Question: How does the ⁷Li isotope shift between LiH and LiD scale with mass and temperature?

Take a diatomic molecule with ξ = (R − Rₑ)/Rₑ, harmonic quantum ωₑ, rotational constant Bₑ and cubic Dunham coefficient a₁. I have the rovibrational average of a nuclear shielding in the form

⟨σ⟩ = σₑ + σ₁[−3a₁(Bₑ/ωₑ)(v + 1/2) + 4(Bₑ/ωₑ)²J(J+1)] + σ₂(Bₑ/ωₑ)(v + 1/2),

where σ₁ and σ₂ are the first and second derivatives of σ with respect to ξ at equilibrium. What are the small parameters, and is it consistent to keep (Bₑ/ωₑ)² for rotation but not for vibration? Why should the zero-point term give an isotope shift while the thermal rotational term gives none? What are the limits, their first corrections and the crossovers, with numbers for ⁷Li in free LiH and LiD molecules?

Answer

Your formula is the first order of an expansion in two quantities, ε(v + 1/2) and 4ε²J(J+1), where ε = Bₑ/ωₑ. With the vibration frozen, the isotope shift is governed by μ^(−1/2), μ being the reduced mass. With the vibration classical, it is governed by 1/(μT). Rotation enters the shift at order ε², together with several vibrational terms that the formula leaves out.

1. Premises and dimensional analysis

The molecule is free, heteronuclear and in a ¹Σ state. In the Born–Oppenheimer approximation the potential V and the isotropic shielding σ are the same functions of the bond length R for both isotopologues:

V = V₀u(ξ),   u = ξ²(1 + a₁ξ + a₂ξ² + a₃ξ³ + …),

σ = σₑ + σ₁ξ + σ₂ξ²/2 + σ₃ξ³/6 + σ₄ξ⁴/24 + …

The aⱼ are taken to be of order one. Both Bₑ = ħ²/(2μRₑ²) and ωₑ = ħ√(K/μ) are energies, and the force constant is K = 2V₀/Rₑ², so that V₀ = ωₑ²/(4Bₑ). Thermal averages are Boltzmann averages over levels near the bottom of the well, with kT small compared with its depth. The levels are taken to interconvert fast enough to give one line.

A prime marks the heavier isotopologue, and the secondary isotope shift is Δ = ⟨σ⟩′ − ⟨σ⟩. The resonance frequency is ν₀(1 − ⟨σ⟩), with ν₀ that of the bare nucleus, so a negative Δ puts the LiD line at the higher frequency.

The five quantities ħ, μ, Rₑ, V₀ and kT involve three dimensions and therefore form two dimensionless groups:

ε = Bₑ/ωₑ = ħ/(Rₑ√(8μV₀)),   τ = kT/V₀.   (1)

The mass enters through ε ∝ μ^(−1/2) and is absent from τ. For R times the radial wave function, the Hamiltonian is

H/V₀ = −4ε² d²/dξ² + U,   U = u(ξ) + r/(1 + ξ)²,   r = 4ε²J(J+1).   (2)

The energy scales stand in the ratio Bₑ : ωₑ : V₀ = 4ε² : 4ε : 1. For ε ≪ 1 there are thus two separate thermal crossovers, controlled by

y = Bₑ/kT = 4ε²/τ   and   x = ωₑ/kT = 4ε/τ.

2. One level, through second order

Put n = v + 1/2 and η = E/V₀, with E the energy of the level. The commutator of H with ξʲ d/dξ, or with ξʲ⁻¹, has zero expectation value in a bound state. Combining these two statements gives the hypervirial relation

2j⟨ξʲ⁻¹(η − U)⟩ − ⟨ξʲ dU/dξ⟩ + 2ε²j(j − 1)(j − 2)⟨ξʲ⁻³⟩ = 0.   (3)

Start with J = 0. The width of the state scales as √ε, and odd moments vanish in the harmonic limit. Hence ⟨ξ⟩ and ⟨ξ²⟩ are of order ε, ⟨ξ³⟩ and ⟨ξ⁴⟩ are of order ε², and higher moments start at ε³ or beyond. Through ε², the cases j = 0, 1, 2, 3 read

2⟨ξ⟩ + 3a₁⟨ξ²⟩ + 4a₂⟨ξ³⟩ + 5a₃⟨ξ⁴⟩ = 0,
2η = 4⟨ξ²⟩ + 5a₁⟨ξ³⟩ + 6a₂⟨ξ⁴⟩,
4η⟨ξ⟩ = 6⟨ξ³⟩ + 7a₁⟨ξ⁴⟩,
6η⟨ξ²⟩ + 12ε² = 8⟨ξ⁴⟩.

With the harmonic energy η = 4εn, the first two give ⟨ξ²⟩ = 2εn and ⟨ξ⟩ = −3a₁εn at first order. The last two then give

⟨ξ⁴⟩ = ε²Q,   Q = 6n² + 3/2,
⟨ξ³⟩ = −a₁ε²P,   P = 15n² + 7/4.

By the Hellmann–Feynman theorem ∂η/∂a₁ = ⟨ξ³⟩ and ∂η/∂a₂ = ⟨ξ⁴⟩, so η = 4εn + ε²(a₂Q − a₁²P/2). The j = 1 relation now yields ⟨ξ²⟩ = 2εn + ε²(a₁²P − a₂Q), and the j = 0 relation yields ⟨ξ⟩ to the same order.

Rotation moves the minimum of U to ξ₀ = r − (3 + 3a₁/2)r², where U = r − r². To first order in r, the quadratic and cubic coefficients about that point are

κ₂ = 1 + 3(1 + a₁)r,   κ₃ = a₁ + 4(a₂ − 1)r.

In this displaced well the first-order vibrational energy is 4εn√κ₂, and the first-order moments give the shielding

σ(ξ₀) + εn[(σ₂ + σ₃r)κ₂^(−1/2) − 3κ₃(σ₁ + σ₂r)κ₂^(−3/2)].

Expanding in r and adding the J = 0 terms of order ε² gives, for εn ≪ 1 and r ≪ 1,

⟨σ⟩ = σₑ + Aεn + σ₁r + ε²(αP + βQ) + Cεnr + (A/2 − 3σ₁)r²,   (4)

η = 4εn + r − 4gε²n² + bεnr − r² + constant.   (5)

The coefficients contain no mass:

A = σ₂ − 3a₁σ₁,
α = a₁²A/2 + 2a₁a₂σ₁ − a₁σ₃/6,
β = −a₂A/2 − 5a₃σ₁/2 + σ₄/24,
C = σ₃ − (3/2)(1 + 3a₁)σ₂ + [(27/2)a₁(1 + a₁) + 12(1 − a₂)]σ₁,
g = (15a₁² − 12a₂)/8,   b = 6(1 + a₁).

The first three terms of (4) are your formula. For v = 0 the fourth term is Gε², with G = 11α/2 + 3β.

3. A model for LiH and LiD

The given masses are M = 7.016003 amu for ⁷Li, m = 1.007825 amu for H and m′ = 2.014102 amu for D. With z = 1 − Rₑ/R = ξ/(1 + ξ), assume a Kratzer potential and a shielding quadratic in z:

u = z²,   σ = σₑ + c₁z + c₂z².

The assumed parameters are Rₑ = 1.6 Å, K = 100 N/m, c₁ = 5.0 ppm and c₂ = 4.0 ppm. All shieldings and crossover temperatures below, including the sign of Δ, belong to this model.

Expansion in ξ gives a₁ = −2, a₂ = 3, a₃ = −4, and

σ₁ = c₁,   σ₂ = 2(c₂ − c₁),   σ₃ = 6(c₁ − 2c₂),   σ₄ = 24(3c₂ − c₁).

It follows that A = 4c₁ + 2c₂ = 28 ppm and G = −2c₁ = −10 ppm. The other coefficients are α = −10 ppm, β = 15 ppm, C = −18 ppm, g = 3 and b = −6. The well depth is V₀ = 7.99 eV, so τ = 0.00324 at 300 K. The scales of the two molecules are:

ωₑ/hc:   LiH 1388 cm⁻¹,   LiD 1041 cm⁻¹
Bₑ/hc:   LiH 7.47 cm⁻¹,   LiD 4.21 cm⁻¹
ωₑ/k:   LiH 1997 K,   LiD 1498 K
Bₑ/k:   LiH 10.8 K,   LiD 6.05 K
ε:   LiH 0.00538,   LiD 0.00404
Zero-point term Aε/2:   LiH 75.4 ppb,   LiD 56.6 ppb

4. Limits in J, v and the shape of the shielding curve

For J of order one, σ₁r has the same order in ε as the omitted Gε². In model LiH with v = 0 and J = 1 they are 1.16 ppb and −0.290 ppb. Keeping the first and dropping the second is a consistent ordering when J(J+1) ≫ 1.

The rotational term matches the zero-point term in magnitude at J(J+1) = |A/σ₁|/(8ε), which is J ≈ 11 in model LiH. This crossover scales as ε^(−1/2), while the premise r ≪ 1 requires J ≪ 1/(2ε) = 93. For small ε the crossover therefore lies inside the range of the expansion.

For large n, the ratio of the second-order to the first-order vibrational term tends to (15α + 6β)εn/A. In model LiH this is −0.0115 times n.

At T = 0, equation (4) gives

Δ = −(ε − ε′)[A/2 + (ε + ε′)G].   (6)

The coefficient A combines the anharmonic lengthening of the bond, −3a₁σ₁, with the curvature of the shielding, σ₂, and the two cancel at σ₂ = 3a₁σ₁. For |A| below 2(ε + ε′)|G| the second term of (6) dominates, and the shift follows 1/μ instead of μ^(−1/2). If c₂ is varied at fixed c₁ in the model, this crossover lies at |A| = 0.188 ppm. From here on A is taken to be well above it.

5. Limits in the masses

Define ρ = ε′/ε = √(μ/μ′). The leading term of (6) is the zero-point shift

Δ₀ = −(Aε/2)(1 − ρ),   δ ≡ 1 − ρ² = [(m′ − m)/m′]·M/(M + m).   (7)

For H → D, ρ = 0.750 and δ = 0.437, and the model gives Δ₀ = −18.8 ppb.

Small mass change, δ ≪ 1. Expanding ρ = √(1 − δ) gives

Δ₀ = −(Aε/4)δ(1 + δ/4 + …).

The shift is proportional to the fractional mass change of the substituted atom, weighted by M/(M + m). The term linear in δ supplies the fraction (1 + ρ)/2 of Δ₀, which is 0.875 for H → D.

Heavy observed atom, M ≫ m′. Here

ρ = √(m/m′)[1 + (m′ − m)/(2M) + …],

so the observed atom's mass drops out at leading order. For ⁷Li the leading term is 0.707, and the first correction brings it to 0.758.

Heavy substituent, m′ ≫ M. Now

ρ = ρ∞[1 + M/(2m′) + …],   ρ∞ = √(m/(M + m)).

The shift saturates because μ′ cannot exceed M. It reaches half its saturated value at m′ = 4m(1 + ρ∞)/(1 + 3ρ∞), which is 2.6 amu for ⁷LiH. Deuteration yields the fraction (1 − ρ)/(1 − ρ∞) = 0.387 of the saturated shift.

6. Limits in temperature: rotation

In the first-order terms of (5) the vibrational and rotational energies add, so the two thermal averages are independent. The first-order terms of (4) become

⟨σ⟩ = σₑ + AεN + 4σ₁ε²f(y),   (8)

where N = ⟨n⟩ = (1/2)coth(x/2), and f = ⟨J(J+1)⟩ = −d ln Z/dy with Z = Σ(2J + 1)exp[−yJ(J+1)].

Frozen rotation, y ≫ 1. The levels J = 0 and 1 give f = 6exp(−2y) − 18exp(−4y) + …. The heavier molecule has the smaller y, so the rotational part of Δ switches on as 24σ₁ε′²exp(−2y′).

Classical rotation, y ≪ 1. The Euler–Maclaurin formula gives Z = (1/y)(1 + y/3 + y²/15 + …), hence f = 1/y − 1/3 − y/45 + … and

4σ₁ε²f = σ₁τ − (4/3)σ₁ε² − (16/45)σ₁ε⁴/τ + ….   (9)

The leading term is σ₁τ = 4σ₁BₑkT/ωₑ². It is independent of mass because Bₑ and ωₑ² both scale as 1/μ. In the model it adds 16.2 ppb to each shielding at 300 K and nothing to Δ.

The same cancellation follows from classical statistics. After the momenta are integrated out, ξ has the weight (1 + ξ)²exp(−u/τ), which contains no mass. The factor (1 + ξ)² moves ⟨ξ⟩ by 2⟨ξ²⟩ = τ at leading order, reproducing σ₁τ.

The remaining terms of (9) contribute to Δ the amount

(4/3)σ₁(ε² − ε′²)[1 + (y + y′)/15 + …].

This tends to a constant, 0.0844 ppb in the model. The full sum over J passes through half of that constant at 3.3 K, which locates the rotational crossover.

7. Limits in temperature: vibration

With the classical rotational term cancelled, the first-order shift is

Δ₁ = A(ε′N′ − εN).   (10)

Write W = −dN/dx = N² − 1/4. At fixed τ,

∂(εN)/∂ε = N − xW = (sinh x − x)/[4sinh²(x/2)] > 0.

Since ε′ < ε, the shift Δ₁ has the sign of −A at every temperature.

Frozen vibration, x′ ≫ 1. From N = 1/2 + exp(−x) + … and x′ = ρx,

Δ₁ = Δ₀{1 − 2[ρexp(−ρx) − exp(−x)]/(1 − ρ) + …}.   (11)

The heavier molecule is excited first, which reduces the magnitude of the shift. In the model at 300 K, x = 6.66 and x′ = 4.99, and the correction in (11) is a reduction by 3.0 percent.

Classical vibration, x ≪ 1, that is 4ε ≪ τ ≪ 1. From N = 1/x + x/12 − x³/720 + …,

εN = τ/4 + ε²/(3τ) − 4ε⁴/(45τ³) + ….

The first term is again independent of mass, which leaves

Δ₁ = −[A(ε² − ε′²)/(3τ)]·[1 − (x² + x′²)/60 + …].   (12)

The shift is now proportional to (1/μ − 1/μ′)/T. The leading term of (12) meets Δ₀ at

kT = (ωₑ + ωₑ′)/6.

This crossover lies at 583 K in the model, where Δ₁ is 0.77 times Δ₀.

If |A| > 4|σ₁| > 0, as in the model, the temperature coefficient of each separate shielding has its own crossover. For y ≪ 1, equation (8) gives

d⟨σ⟩/dT = (k/V₀)(σ₁ + Ax²W/4),

where x²W = [(x/2)/sinh(x/2)]² rises from 0 towards 1 with increasing temperature.

In model LiH at 300 K, rotation contributes 0.0539 ppb/K and vibration 0.00431 ppb/K. The two become equal at x²W = 4σ₁/A, or 977 K. Below that temperature, and with y ≪ 1, rotation dominates the drift of the line although it cancels from Δ₁.

8. The thermal average through second order

Take y ≪ 1, and count ε and τ as first order at fixed x. Because (2J + 1)dJ is proportional to dr, equation (5) gives r the weight (1 + r²/τ)exp[−r(1 + bεn)/τ]. At fixed v, including the quantum term from (9),

⟨r⟩ = τ − bεnτ + 4τ² − 4ε²/3,   ⟨r²⟩ = 2τ².

The sum over J multiplies the weight of level v by 1 − bεn, and anharmonicity multiplies it by 1 + gεxn². In the harmonic ensemble n has variance W, its mean square is 2N² − 1/4, and the covariance of n with n² is 4NW. The corrected mean is therefore

⟨n⟩ = N + εW(4gxN − b).

Inserting these averages into (4) gives

⟨σ⟩ = σₑ + AεN + σ₁τ + S,   (13)

S = ε²[α(30N² − 2) + 12βN²] − (4/3)σ₁ε² + (C − bσ₁)ετN + Aε²W(4gxN − b) + (A − 2σ₁)τ².

The five terms of S are, in order, the second-order vibrational moments, quantum rotation, vibration–rotation coupling, the change of vibrational populations, and a classical term. The last cancels from the second-order shift Δ₂ = S′ − S. For the model at 300 K the contributions to Δ are:

Zero-point motion, Δ₀:   -18.813 ppb
Harmonic excitation, Δ₁ − Δ₀:   0.577 ppb
Second-order moments:   0.118 ppb
Quantum rotation:   0.084 ppb
Vibration–rotation coupling:   -0.025 ppb
Change of populations:   0.066 ppb
Total, Δ₁ + Δ₂:   -17.993 ppb

At ν₀ = 200 MHz the model's LiD line lies 3.60 Hz above its LiH line. At other temperatures:

100 K:   Δ₁ = -18.81 ppb,   Δ₂ = 0.20 ppb
600 K:   Δ₁ = -14.28 ppb,   Δ₂ = 0.31 ppb
1000 K:   Δ₁ = -9.94 ppb,   Δ₂ = 0.28 ppb
2000 K:   Δ₁ = -5.34 ppb,   Δ₂ = 0.23 ppb

For x ≪ 1, use N² ≈ 1/x² + 1/6, W ≈ 1/x² − 1/12 and xN ≈ 1 + x²/12. Then S reduces to a mass-independent multiple of τ² plus Lε², with

L = 3α + 2β − 4σ₁/3 + (C − bσ₁)/3 + Ab/12.

Thus Δ₂ tends to −L(ε² − ε′²), a relative correction 3Lτ/A to (12), which is −1.79 times τ in the model. The 1/(μT) law is bounded on its cold side by corrections of order x² and on its hot side by corrections of order τ.

A broad bend near 583 K joins the zero-point plateau, −Δ₀ = 18.8 ppb, to the 1/T decline given by the leading term of (12). The plot shows −Δ for ⁷Li between LiH and LiD against temperature on logarithmic axes, with the model's Rₑ, K, c₁ and c₂ held fixed. The first-order curve approaches both limits from below, and Δ₂ lowers it by a small fraction that grows on the hot side.

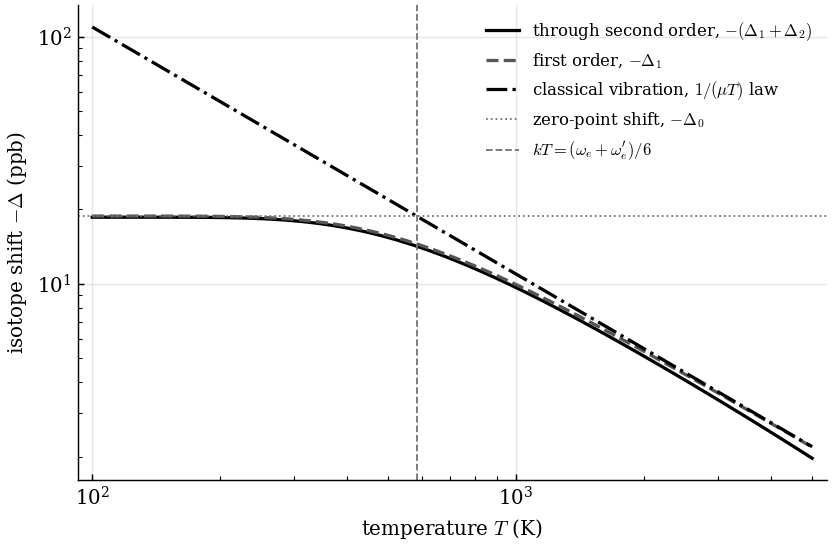

9. A check without the expansion

For the Kratzer potential U = 1 − 2Rₑ/R + (1 + r)(Rₑ/R)², so (2) is a hydrogen-like radial problem. Put λ = √(1 + r + ε²) and w = λ + 2εn. The effective angular momentum is λ/(2ε) − 1/2 and the effective principal quantum number is w/(2ε). The hydrogenic formulas give

η = 1 − 1/w²,   ⟨Rₑ/R⟩ = 1/w²,   ⟨(Rₑ/R)²⟩ = 1/(λw³),

and hence

⟨σ⟩ = σₑ + c₁(1 − 1/w²) + c₂[1 − 2/w² + 1/(λw³)].   (14)

Expanding these in ε and r reproduces (4) and (5). Averaging (14) with the weights (2J + 1)exp(−η/τ) over v ≤ 5 and J ≤ 30 at 300 K gives Δ = -17.993 ppb. Your formula, thermally averaged with classical rotation, gives Δ₁ = -18.236 ppb, and (13) gives -17.993 ppb. The second-order terms remove more than nine tenths of the difference between Δ₁ and the direct sum.